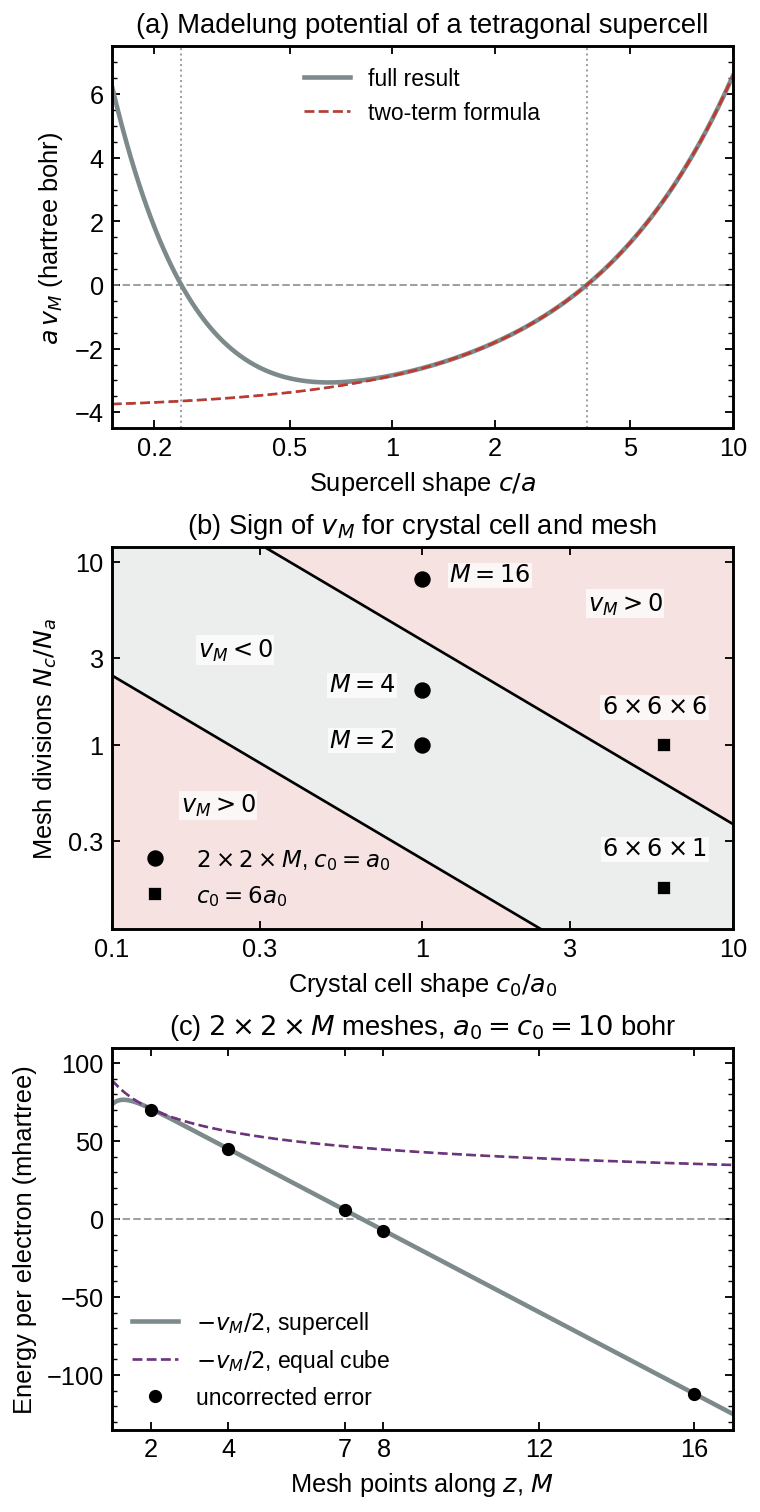

**Ngozi:** The black dots in (c) are exchange errors: a double sum over k-points, with the divergent term omitted, minus the isolated-orbital energy. I read their steady fall as a property of the orbital, a Gaussian of width 1 bohr in each cell.

**Tomás:** I read it as a length, the lateral edge $a$ of the supercell. The orbital hardly enters.

**Ngozi:** You'd get a length from exchange energies?

**Tomás:** Take the last two dots. From $M=8$ to $M=16$ the error goes from about −8 to −112 mhartree, so it drops by 13 mhartree per added point. Now the electrostatics. Averaged laterally, each plane of supercell charges is a sheet of density $1/a^2$. Stacking such sheets a distance $c=Mc_0$ apart, in a neutralizing background, contributes $\pi c/3a^2$ to the Madelung potential $v_M$. The error is nearly $-v_M/2$, so its slope is $-\pi c_0/6a^2$. With $c_0=10$ bohr,

$$a=\sqrt{\frac{10\pi}{6\times0.013}}\approx 20\ \text{bohr}.$$

**Ngozi:** Two primitive cells of 10 bohr, the $2\times2$ of the mesh. And no orbital width in the formula. Is there a check that doesn't use the slope?

**Tomás:** Find where the dots pass through zero in (c). Halve that $M$, because here $c/a=M/2$, and look up the ratio in (a).

**Ngozi:** It falls on the right-hand dotted line, and that curve knows only point charges. Then the vanishing error marks a supercell shape, not a converged mesh.

**Tomás:** Which tells you what a $4\times4\times M$ mesh would do. With $a$ doubled, the slope falls to a quarter and the crossing moves to twice the $M$ you just read.

**Ngozi:** For compact orbitals that don't overlap, as here. In a real insulator, overlap adds an error that refining along $z$ alone won't remove.